# The Ramo–Shockley current estimator in a planar photodiode

## What is claimed

**Lecturer:** Take a germanium p-i-n photodiode with flat metal electrodes at $x=0$ (n side) and $x=L$ (p side), each of area $A$. Carrier $i$ has position $x_i$, velocity $v_i=dx_i/dt$ along $x$, and signed charge $q_i$, which is $+q$ for a hole and $-q$ for an electron. Current counts as positive along $+x$, so it leaves the device through the wire at $x=L$. At fixed bias the terminal current, displacement current included, is

$$I(t)=\frac{1}{L}\sum_i q_i v_i(t).$$

The sum runs over all carriers between the electrodes. The long-time mean of $I$ equals the mean current found by counting charge that crosses either contact.

**Student:** My notes have $q/L$ times the sum of the velocities, without signed charges.

**Lecturer:** That form holds for holes alone. After a light pulse, holes move along $+x$ and electrons along $-x$. With one common charge their contributions would subtract, whereas $(-q)(-|v|)$ is positive and they add.

**Student:** Even so, I object. A hole in the middle of the device has delivered nothing to a contact. How can it drive current in a wire?

**Lecturer:** Its field ends on charges in the electrodes, and those charges must change as it moves. I'll derive the result twice. The first route follows the total current through planes inside the device. The second follows the charge on one electrode.

The conventions are common to both. The permittivity $\varepsilon$ is uniform and constant, the field is $\mathbf E=-\nabla\varphi$, and the electrode potentials are $\varphi(0)=V$ and $\varphi(L)=0$. Here $V$ is the full electrostatic difference, so it contains the applied reverse bias and a constant contact part. The side walls carry neither normal field nor normal current. Alternatively, the device is periodic in $y$ and $z$.

## Route 1: the total current through every plane

**Lecturer:** Integrate over the cross-section at $x$ and define

$$\Phi(x,t)=\varepsilon\int E_x\,dA,\qquad j(x,t)=\int J_x\,dA=\sum_i q_i v_i\,\delta(x-x_i).$$

Let $\lambda(x,t)$ be the charge per unit length, ionised dopants included. Since nothing passes through the sides, Gauss's law and charge conservation become

$$\frac{\partial\Phi}{\partial x}=\lambda,\qquad \frac{\partial\lambda}{\partial t}+\frac{\partial j}{\partial x}=0.$$

Differentiate the first in time and insert it in the second:

$$\frac{\partial}{\partial x}\left(j+\frac{\partial\Phi}{\partial t}\right)=0.$$

The bracket therefore has the same value at every $x$. Gauss's law and charge conservation also hold across the electrode surface, so the value continues into the metal. There the field is zero and the bracket is pure conduction current, which is the terminal current. Hence

$$I(t)=j(x,t)+\frac{\partial\Phi(x,t)}{\partial t}\quad\text{for every }x.$$

**Student:** But $j$ is a set of spikes. If a hole passes my plane, the right side jumps to infinity.

**Lecturer:** The second term has the opposite spike. Before the hole passes, the plane lies to the right of it. Afterwards it lies to the left, where $\Phi$ is lower by $q$. The conduction term contributes $+q\,\delta(t-t_i)$ and the displacement term $-q\,\delta(t-t_i)$, and they cancel.

Now average over $x$ from $0$ to $L$. The left side is unchanged, because $I$ does not depend on $x$:

$$I=\frac1L\int_0^L j\,dx+\frac1L\frac{d}{dt}\int_0^L\Phi\,dx.$$

The delta functions integrate to $\sum_i q_iv_i$. The other integral is $\varepsilon\int dA\int_0^L E_x\,dx=\varepsilon AV$. Therefore

$$I=\frac1L\sum_i q_iv_i+C\frac{dV}{dt},\qquad C=\frac{\varepsilon A}{L}.$$

At fixed bias the last term is zero, and the estimator follows.

**Student:** You said "displacement current included", and then the displacement term vanished.

**Lecturer:** Its average over $x$ vanished. At a given plane it remains. Replace the hole by a uniform sheet of the same charge $q$ at $x=s$. The field has one value on each side:

$$E_{\rm left}=\frac VL-\frac{q(L-s)}{\varepsilon AL},\qquad E_{\rm right}=\frac VL+\frac{qs}{\varepsilon AL}.$$

These differ by $q/(\varepsilon A)$, as Gauss's law requires, and $E_{\rm left}s+E_{\rm right}(L-s)=V$. On either side $\varepsilon A\,\partial E/\partial t=qv/L$, with $v=ds/dt$. So a plane that the sheet has not reached carries the full $qv/L$ as displacement current. That answers your objection about the hole in the middle.

**Student:** And the mean? Counting arrivals gives spikes, while this gives a smooth current.

**Lecturer:** Put the plane just inside the electrode at $x=L$ and integrate over a time $T$. Let $N_L(T)$ be the net charge that has crossed there along $+x$. Then

$$\int_0^T I\,dt=N_L(T)+\Phi(L,T)-\Phi(L,0).$$

The flux difference must stay bounded. By Gauss's law, $\Phi(L,t)-\Phi(x,t)$ is the charge between $x$ and $L$. Averaging over $x$ gives

$$\Phi(L,t)=CV+\frac1L\int_0^L\left[\int_x^L\lambda(x',t)\,dx'\right]dx.$$

The dopant part is constant and drops out of the difference. If there are never more than $n$ electrons and $n$ holes in the device, trapped ones included, the carrier part lies between $-qn$ and $+qn$. The flux difference is thus at most $2qn$ in magnitude. Divide by $T$:

$$\left|\frac1T\int_0^T I\,dt-\frac{N_L(T)}{T}\right|\le\frac{2qn}{T}\to0.$$

At $x=0$ the same argument applies with $\Phi(0,t)=CV-\frac1L\int_0^L\left[\int_0^x\lambda\,dx'\right]dx$. Both contacts give the same long-time mean as the estimator.

## Route 2: the charge on one electrode

**Student:** I don't trust averaging over planes. The ammeter sits at one electrode, not at the average plane.

**Lecturer:** Then work at that electrode and leave total current aside. Let $S_L$ be the charge on the inner metal face at $x=L$. We need $S_L$ for given carrier positions, and Green's second identity supplies it without solving for $\varphi$. Use the auxiliary function $w=x/L$. It is harmonic, equals 0 at one electrode and 1 at the other, and has no normal derivative on the sides:

$$\int\left(w\nabla^2\varphi-\varphi\nabla^2w\right)d^3r=\oint\left(w\,\partial_n\varphi-\varphi\,\partial_nw\right)dS.$$

Here $\partial_n$ is the derivative along the outward normal. Take the terms in turn.

- **Volume.** Poisson's equation is $\nabla^2\varphi=-\rho/\varepsilon$, so the left side is $-\frac1\varepsilon\left(\sum_i q_ix_i/L+B\right)$. The constant $B$ is the same weighted sum over the fixed dopants.
- **Face at $x=L$.** Here $w=1$ and $\varphi=0$. The metal's surface charge density is $-\varepsilon E_x=\varepsilon\,\partial_x\varphi$, so this face gives $S_L/\varepsilon$.
- **Face at $x=0$.** Here $w=0$, $\varphi=V$ and $\partial_nw=-1/L$, so this face gives $+VA/L$.
- **Sides.** Both terms vanish, or cancel in pairs if the device is periodic.

Collecting them,

$$S_L=-CV-B-M,\qquad M(t)=\sum_i q_i\frac{x_i(t)}{L}.$$

**Student:** So a hole at $x_i$ induces $-qx_i/L$ on the p-side electrode. Its charge is $+q$ when it arrives, so surely the wire sees a kick of $q$ at that moment.

**Lecturer:** Do the balance. Let $K_L$ be the rate at which carriers bring charge to the face, counted along $+x$. The wire removes charge at the rate $I$:

$$\frac{dS_L}{dt}=K_L-I.$$

At fixed bias $dS_L/dt=-dM/dt$, hence $I=K_L+dM/dt$. Between events $M$ changes at the rate $\sum_i q_iv_i/L$. A carrier that leaves at $x=L$ removes $q_i$ from $M$, because its weight there is 1. A carrier that enters there adds $q_i$. Together these jumps contribute $-K_L$ to $dM/dt$. Crossings at $x=0$ have weight 0 and do nothing. Therefore

$$\frac{dM}{dt}=\frac1L\sum_i q_iv_i-K_L,\qquad I=\frac1L\sum_i q_iv_i.$$

The kick you expected is cancelled by the induced charge $-q$ that already sits on the metal.

**Student:** The light pulse creates carriers out of nothing. Doesn't $M$ jump then?

**Lecturer:** An electron and a hole created at the same $x$ add $qx/L-qx/L=0$. Recombination at one point removes zero in the same way. A trapped carrier keeps its place in $M$ and has zero velocity.

The mean now follows from the trajectories. Integrating $I=K_L+dM/dt$ gives

$$\int_0^T I\,dt=N_L(T)+M(T)-M(0).$$

Each weight $x_i/L$ lies between 0 and 1, so $M$ lies between $-qn$ and $qn$. Division by $T$ removes the difference as $T\to\infty$. For the contact at $x=0$, replace $M$ by $M'=\sum_iq_i(x_i-L)/L$. It has the same slope between events and does not jump at $x=L$. A carrier entering at $x=0$ changes it by $-q_i$. Hence

$$\int_0^T I\,dt=N_0(T)+M'(T)-M'(0),$$

where $N_0$ is the net charge crossing $x=0$ along $+x$.

## A pulse with numbers

**Student:** Show me one pulse for which the two methods disagree at first and agree later.

**Lecturer:** Use a model diode whose doped layers have no thickness, with $L=$ 2000 nm. Let the speeds be constant, with assumed values of 6 × 10⁶ cm/s for electrons and 5 × 10⁶ cm/s for holes. There are no dark carriers, traps or recombination.

First take one pair, created at $x=$ 500 nm. The hole covers the fraction $1-x/L=$ 0.750 of the gap and the electron the fraction $x/L=$ 0.250. Their current pulses carry these fractions of $q$, which add to one $q$ for the pair. Two charges are collected, one at each end, yet a single $q$ flows round the circuit.

Now let a short pulse create an assumed number $N=$ 10000 of pairs, spread evenly over the gap. At time $t$ the fraction $1-v_et/L$ of the electrons is still in flight, and likewise for holes with speed $v_h$. Until the first species is gone,

$$I(t)=\frac{Nq}{L}\left[v_e\left(1-\frac{v_et}{L}\right)+v_h\left(1-\frac{v_ht}{L}\right)\right].$$

Each bracketed term drops to zero when its species has left, after 3.33 × 10⁻¹¹ s for electrons and 4.00 × 10⁻¹¹ s for holes. The initial current is 8.81 × 10⁻⁵ A. At $t=$ 10⁻¹¹ s the charges, in units of $Nq$, are:

| Method | Charge up to $t$ | Charge after all carriers have left |
|---|---|---|
| Velocity sum, integrated | 0.474 | 1 |
| Counting at the p contact | 0.250 | 1 |
| Counting at the n contact | 0.300 | 1 |

**Student:** So at that instant the estimator is far ahead of both counts. Which one is wrong?

**Lecturer:** None of them. The estimator gives the charge that has passed through the wire, and a count gives the charge that has landed. The gap to the p-contact count is $M(t)$. With $u_e=v_et/L$ and $u_h=v_ht/L$,

$$\frac{M}{Nq}=\frac{1-u_h^2}{2}-\frac{(1-u_e)^2}{2},$$

which is 0.224 here and closes the table's first column. When the last carrier leaves, $M=0$.

How do the three charges come together as the carriers leave? The plot follows them for the evenly spread pulse, with $L=$ 2000 nm and speeds of 6 × 10⁶ cm/s for electrons and 5 × 10⁶ cm/s for holes. The integrated velocity sum stays ahead of the p-contact count until the last hole lands, while the n-contact count passes it slightly just before the last electron lands, and all three end at 1.

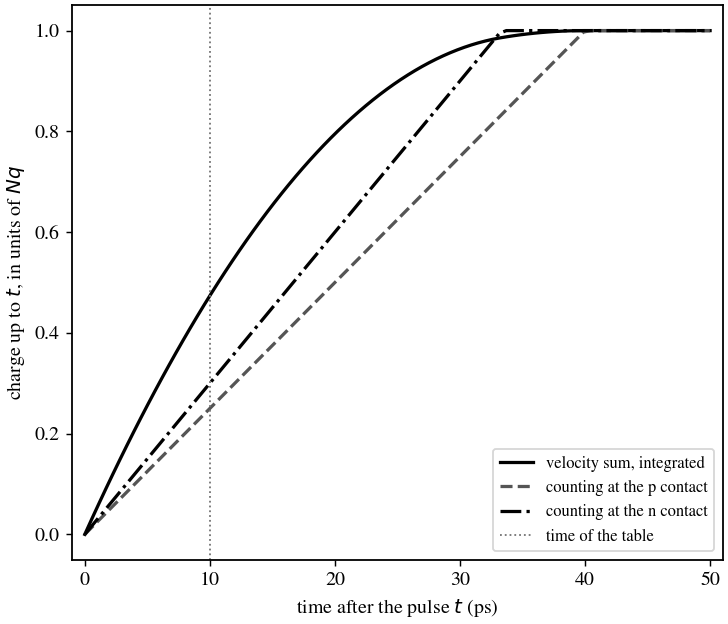

**Student:** After a single pulse the long-time mean is zero for every method. That proves little.

**Lecturer:** For a single pulse, compare the total charges, which all equal $Nq$. For a mean, repeat the pulse with a period of 10⁻⁹ s. That is longer than both transit times, so each period starts with an empty device. All three methods then give a mean of $Nq$ per period, or 1.60 × 10⁻⁶ A.

**Student:** In my Monte Carlo code I take the velocities at the end of each time step. Does that spoil the agreement?

**Lecturer:** It can. Integrate the estimator over a step $\Delta t$:

$$\bar I=\frac{1}{L\,\Delta t}\sum_i q_i\,\Delta x_i.$$

Use the displacements $\Delta x_i$, and end the path of a departing carrier at the electrode. These sums telescope, so the balance between $\int I\,dt$, $N_L$ and $M$ holds for any step length. With constant acceleration $a$, the end velocity overstates the displacement by $v_{\rm end}\Delta t-\Delta x=a\,\Delta t^2/2$. If a simulated particle stands for $g$ carriers, its charge in the sum is $gq_i$.

**Student:** Could I sum over the intrinsic layer alone and divide by its width $W$?

**Lecturer:** Average Route 1 over that layer instead of the whole gap. With $V_W$ the voltage across the layer,

$$I=\frac1W\sum_{i\,\in\,W}q_iv_i+\frac{\varepsilon A}{W}\frac{dV_W}{dt}.$$

Fixed terminal bias does not fix $V_W$. In the sheet example, with the sheet inside the layer, the first term is $qv/W$ and the second is $qv/L-qv/W$. In this example, dropping the second term gives the wrong current when $W\ne L$.

**Student:** And if the terminal bias itself drifts?

**Lecturer:** Then $C\,dV/dt$ stays. The static dielectric constant of germanium is 16.2 at 300 K (compiled value, Ioffe Institute). For an area of 10⁻⁶ cm² and an assumed drift of 10⁹ V/s, the term is 7.17 × 10⁻⁶ A, which is smaller than the initial pulse current above.

## What each route assumes

**Student:** The carriers repel and attract each other, and they scatter. Where did you assume that they don't?

**Lecturer:** Nowhere. Neither derivation used an equation of motion. Interactions and scattering enter through the velocities.

Both routes assume parallel electrodes at fixed potentials, closed or periodic sides, a field derived from a potential, and a linear, instantaneous dielectric response. Both need pairs to appear and disappear at one point. For the long-time mean, both need a bounded number of carriers.

**Student:** Then what is different?

**Lecturer:** The place where each premise does its work.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Charge conservation | At every plane, so that $I$ is independent of $x$ | At the electrode face and in each creation or recombination event |
| Electrostatics | Gauss's law on planes, and $V$ as the integral of $E_x$ | Poisson's equation and Green's identity |
| Fixed bias | Removes the averaged displacement current | Keeps $CV$ in the electrode charge constant |
| Uniform permittivity | Lets $\varepsilon$ leave the integral of $\Phi$ | Makes $w=x/L$ the right weight |
| Bounded carrier number | Bounds the flux at the contact | Bounds the weighted charge $M$ |

**Student:** Suppose the permittivity depends on $x$, as in a stack of layers. Do the routes still agree?

**Lecturer:** Yes. In Route 1, divide $I=j+\partial\Phi/\partial t$ by $\varepsilon(x)$ before integrating. At fixed bias this gives

$$I=\frac{\sum_i q_iv_i/\varepsilon(x_i)}{\int_0^L dx/\varepsilon(x)}.$$

In Route 2 the weight must satisfy $(\varepsilon w')'=0$ with $w(0)=0$ and $w(L)=1$. Its slope is $w'(x)=\left[\varepsilon(x)\int_0^L dx'/\varepsilon(x')\right]^{-1}$, and $I=\sum_iq_iv_iw'(x_i)$ is the same formula. For constant $\varepsilon$ the slope is $1/L$, which returns the estimator for the planar diode.